# Relativistic Thomas–Fermi equation and its breakdown

## Result and conventions

Hartree atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$ and $c=1/\alpha$. Energies exclude the rest energy $c^2$. The electrostatic potential is $\phi(r)$, with $\phi\to0$ at infinity, so an electron has potential energy $-\phi$. The electron number density is $n(r)$, and $N(r)$ is the number of electrons inside radius $r$. The atom is spherical and neutral, with nuclear charge $Z$.

Write $\phi=Z\chi/r$ and $r=bx$, with

$$b=\frac12\left(\frac{3\pi}{4}\right)^{2/3}Z^{-1/3},\qquad L=\left(\frac{4}{3\pi}\right)^{2/3}\alpha^2Z^{4/3}.$$

Outside the nucleus the screening function $\chi$ obeys the Vallarta–Rosen equation

$$\boxed{\;\chi''=x^{-1/2}\chi^{3/2}\left(1+\frac{L\chi}{x}\right)^{3/2}\;}$$

For a point nucleus this equation has no solution with a finite electron number around the nucleus. A nucleus of finite radius $R$ removes the obstruction. Its charge is taken as uniform, $\rho_N=3Z/(4\pi R^3)$ for $r<R$, so the nuclear charge inside radius $r$ is $Z_n(r)=Z\min(1,r^3/R^3)$. Its potential is

$$v(r)=\frac{Z(3R^2-r^2)}{2R^3}\quad(r<R),\qquad v(r)=\frac Zr\quad(r\ge R).$$

## Route 1: filled momentum states and Poisson's equation

**Density.** Treat the electrons near each point as a uniform gas of free positive-energy Dirac particles. Each momentum has two spin states, and all momenta up to $p_F(r)$ are filled:

$$n=\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}p_F^3=\frac{p_F^3}{3\pi^2}.$$

**Highest energy.** In equilibrium the highest occupied energy $\mu$ is the same at every radius, since otherwise moving an electron would lower the energy:

$$\sqrt{c^2p_F^2+c^4}-c^2-\phi=\mu.$$

The density is taken to be positive at every finite radius and to vanish at infinity. There $p_F\to0$ and $\phi\to0$, so $\mu=0$. Squaring $\sqrt{c^2p_F^2+c^4}=\phi+c^2$ gives

$$p_F^2=2\phi+\frac{\phi^2}{c^2}.$$

**Field.** Electrons carry charge $-1$, so Poisson's equation reads

$$\frac1r\frac{d^2(r\phi)}{dr^2}=4\pi n-4\pi\rho_N .$$

Outside the nucleus, inserting the density gives

$$\frac1r\frac{d^2(r\phi)}{dr^2}=\frac{4}{3\pi}(2\phi)^{3/2}\left(1+\frac{\phi}{2c^2}\right)^{3/2}.$$

**Scaling.** With $\phi=Z\chi/(bx)$ the left side is $Z\chi''/(b^3x)$, where primes on $\chi$ denote $d/dx$. Hence

$$\chi''=\left[\frac{4}{3\pi}\,2^{3/2}Z^{1/2}b^{3/2}\right]x^{-1/2}\chi^{3/2}\left(1+\frac{Z\alpha^2}{2b}\frac{\chi}{x}\right)^{3/2}.$$

Since $b^{3/2}=2^{-3/2}(3\pi/4)Z^{-1/2}$, the square bracket equals 1. The remaining coefficient is $Z\alpha^2/(2b)=L$. This is the boxed equation. Inside the nucleus the source adds one term, with $X=R/b$:

$$\chi''=x^{-1/2}\chi^{3/2}\left(1+\frac{L\chi}{x}\right)^{3/2}-\frac{3x}{X^3}\qquad(x<X).$$

**Boundary conditions.** Gauss's law gives $\phi'(r)=-(Z_n-N)/r^2$. Neutrality means $Z_n-N\to0$ at large $r$. Integrating inwards from infinity then gives $r\phi\to0$, that is, $\chi(\infty)=0$. For the finite nucleus, electron repulsion can lower the potential but not raise it, so $0\le\phi\le v$. As $v$ is bounded, $r\phi\to0$ at the centre and $\chi(0)=0$.

**Breakdown for a point nucleus.** Suppose that $N(r_1)$ is finite for some $r_1>0$. Then $N(r)\to0$ as $r\to0$. With $Z_n=Z$, Gauss's law gives

$$r\phi(r)=r\phi(r_1)+r\int_r^{r_1}\frac{Z-N(r')}{r'^2}\,dr'\;\longrightarrow\;Z .$$

So $\chi(0)=1$. Near the nucleus $\phi^2/c^2$ outgrows $2\phi$, and therefore

$$p_F\simeq\frac{Z\alpha}{r},\qquad n\simeq\frac{1}{3\pi^2}\left(\frac{Z\alpha}{r}\right)^3 .$$

The number of electrons between a small radius $\varepsilon$ and $r_1$ then contains

$$\int_\varepsilon 4\pi r^2n\,dr\simeq\frac{4(Z\alpha)^3}{3\pi}\int_\varepsilon\frac{dr}{r},$$

which diverges logarithmically as $\varepsilon\to0$. This contradicts the finite $N(r_1)$. No normalisable solution exists, for any $Z>0$.

## Route 2: stationary energy of nested shells

This route starts from an energy. It uses neither a common highest energy nor Poisson's equation. The unknown is the function $N(r)$, with $n=N'/(4\pi r^2)$.

**Energy.** The kinetic energy density of the uniform gas is

$$\tau(n)=\frac1{\pi^2}\int_0^{p_F}p^2\left(\sqrt{c^2p^2+c^4}-c^2\right)dp,\qquad n=\frac{p_F^3}{3\pi^2}.$$

Dividing $d\tau/dp_F$ by $dn/dp_F=p_F^2/\pi^2$ gives

$$\frac{d\tau}{dn}=\sqrt{c^2p_F^2+c^4}-c^2\equiv\varepsilon_F .$$

Build the electron cloud from the centre outwards. A new shell of $dN$ electrons at radius $r$ has energy $-v\,dN$ in the nuclear field and $(N/r)\,dN$ in the field of the electrons already inside. The total is

$$E[N]=\int_0^\infty\left[4\pi r^2\,\tau\!\left(\frac{N'}{4\pi r^2}\right)-vN'+\frac{NN'}{r}\right]dr .$$

**Stationarity.** Vary $N$ with $N(0)=0$ and $N(\infty)=Z$ held fixed. Where $n>0$, the Euler–Lagrange equation is

$$\frac{d}{dr}\left(\varepsilon_F-v+\frac Nr\right)=\frac{N'}{r}.$$

The terms in $N'/r$ cancel. With $v'=-Z_n/r^2$ the result is a balance of forces:

$$r^2\varepsilon_F'=-(Z_n-N).$$

**Reduction.** Differentiate once more and use $(r^2\varepsilon_F')'=r(r\varepsilon_F)''$:

$$r\,(r\varepsilon_F)''=N'-Z_n'.$$

The definition of $\varepsilon_F$ inverts to $p_F^2=2\varepsilon_F+\varepsilon_F^2/c^2$. Outside the nucleus $Z_n'=0$, so

$$(r\varepsilon_F)''=4\pi rn=\frac{4r}{3\pi}\left(2\varepsilon_F+\frac{\varepsilon_F^2}{c^2}\right)^{3/2}.$$

Set $r\varepsilon_F=Z\chi$ and $r=\ell x$, with the length $\ell$ still free. Then

$$\chi''=\frac{4}{3\pi}(2\ell)^{3/2}Z^{1/2}\,x^{-1/2}\chi^{3/2}\left(1+\frac{Z\alpha^2}{2\ell}\frac\chi x\right)^{3/2}.$$

Requiring a unit prefactor fixes $\ell=b$, and the last coefficient becomes $L$. The boxed equation follows. Comparing the force balance with Gauss's law shows $\varepsilon_F'=\phi'$. If the density vanishes at infinity, both functions vanish there, so $\varepsilon_F=\phi$. Route 1's common highest energy is thus an outcome here.

**Breakdown for a point nucleus.** Now $v=Z/r$ at every radius. Put a few electrons into a thin shell $\varepsilon<r<2\varepsilon$ with

$$p_F=\frac sr,\qquad n=\frac{s^3}{3\pi^2r^3},$$

where $s>0$ is a fixed number. The shell holds $q=4s^3\ln2/(3\pi)$ electrons, independently of $\varepsilon$. Choose $s$ small enough that $q<Z$, and put the other $Z-q$ electrons into a fixed smooth density beyond $r=1$, with $2\varepsilon<1$. Their own energy and their interaction with the shell do not depend on $\varepsilon$.

Because $\sqrt{c^2p^2+c^4}-c^2\le cp$, the kinetic energy density satisfies $\tau\le cp_F^4/(4\pi^2)$. The three parts of the shell's energy are:

- kinetic: at most $\dfrac{cs^4}{\pi}\displaystyle\int_\varepsilon^{2\varepsilon}\frac{dr}{r^2}=\frac{cs^4}{2\pi\varepsilon}$
- attraction: $-\dfrac{4Zs^3}{3\pi}\displaystyle\int_\varepsilon^{2\varepsilon}\frac{dr}{r^2}=-\frac{2Zs^3}{3\pi\varepsilon}$
- repulsion within the shell: $\left(\dfrac{4s^3}{3\pi}\right)^2\displaystyle\int_\varepsilon^{2\varepsilon}\frac{\ln(r/\varepsilon)}{r^2}\,dr=\frac{8s^6(1-\ln2)}{9\pi^2\varepsilon}$

Their sum obeys

$$E_{\rm shell}\le\frac{1}{2\varepsilon}\left[\frac{cs^4}{\pi}-\frac{4Zs^3}{3\pi}+\frac{16s^6(1-\ln2)}{9\pi^2}\right].$$

For small $s$ the term in $s^3$ dominates, and the bracket is negative. Keeping such an $s$ and letting $\varepsilon\to0$ sends the energy to $-\infty$. The functional has no minimum for any $Z>0$.

**Finite nucleus.** Here $v\le3Z/(2R)$, while the kinetic and repulsion energies are not negative. For $Z$ electrons this gives $E\ge-3Z^2/(2R)$, so the collapse is blocked.

## Tungsten with a finite nucleus

Take $Z=74$ and an assumed nuclear radius $R$ of 7 × 10⁻¹⁵ m. The numbers below belong to this model.

The unscreened potential $Z/r$ equals $2c^2$ at $r_*=Z\alpha^2/2=Lb$. This radius marks where the two terms of $p_F^2$ would be equal without screening.

| Quantity | Value |
|---|---|
| $Z\alpha$ | 0.540 |
| $b$ | 0.211 bohr |
| $L$ | 0.00934 |
| $r_*$ | 104 fm |
| $R/r_*$ | 0.0671 |

The nuclear surface lies inside $r_*$. Since $\phi\le v$, replacing $\phi$ by $v$ in the density gives an upper bound on the electron number inside $r_*$. With $\rho=R/r_*$ and $w=(3-u^2)/2$,

$$N(r_*)\le\frac{4(Z\alpha)^3}{3\pi}\left[\int_0^1u^2w^3\left(1+\frac{\rho}{w}\right)^{3/2}du+\int_\rho^1\frac{(1+y)^{3/2}}{y}\,dy\right].$$

The first integral covers the nucleus, with $u=r/R$. The second covers the region from $R$ to $r_*$, with $y=r/r_*$. The bound is 0.0432 electrons inside the nucleus and 0.329 inside $r_*$, less than one electron in all. By Gauss's law, screening therefore lowers the field at $r_*$ by at most 0.444 % of the bare nuclear field.

As $R\to0$ the second integral grows as $\ln(1/\rho)$. Each tenfold reduction of a small $R$ then raises the bound by 0.154 electrons. The finite radius cuts off the logarithm found in Route 1.

The upper bound on the electron number, inside $r_*$ and inside the nucleus alone, is plotted against the nuclear radius $R$ on a logarithmic axis, with $Z=74$ held fixed. Towards small $R$ the bound inside $r_*$ climbs along a straight line, while the part inside the nucleus levels off. The vertical line marks the assumed radius of 7 × 10⁻¹⁵ m.

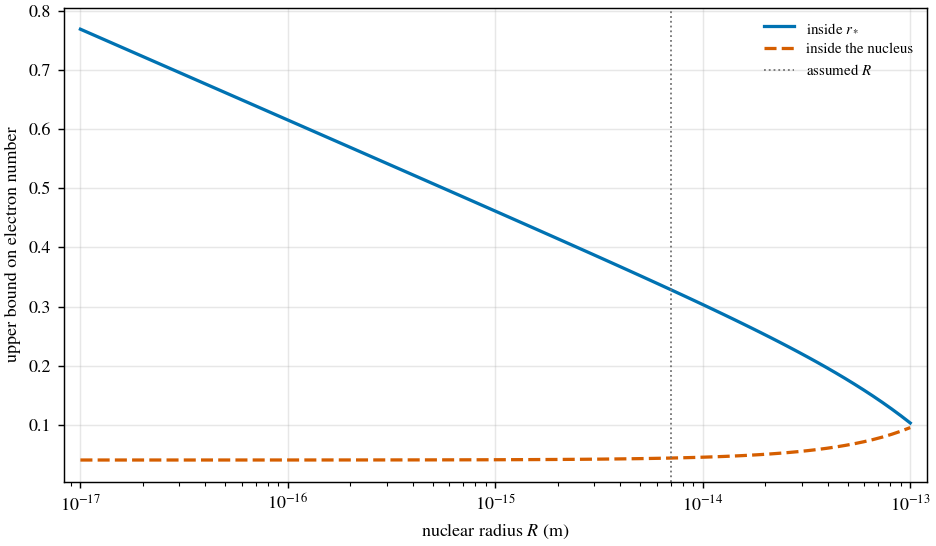

## What each route assumes

**Both routes** assume:

- a spherical, neutral atom with instantaneous Coulomb forces
- a locally uniform gas of positive-energy Dirac particles, with two spin states per momentum
- no exchange or correlation energy, and no gradient terms in the kinetic energy
- a density that is positive at finite radii and vanishes at infinity

**Route 1** also assumes that equilibrium means one highest occupied energy throughout the atom, and it takes the field from Poisson's equation. Its breakdown argument needs the density relation and Gauss's law near the nucleus, together with a finite electron number there. It shows that the equation has no acceptable solution.

**Route 2** also assumes that the atom's state makes $E[N]$ stationary at fixed electron number. The electrostatics enters as the work of assembling shells. Its breakdown argument does not use the differential equation: it needs the energy functional and one family of trial densities. It shows that the energy has no lower bound.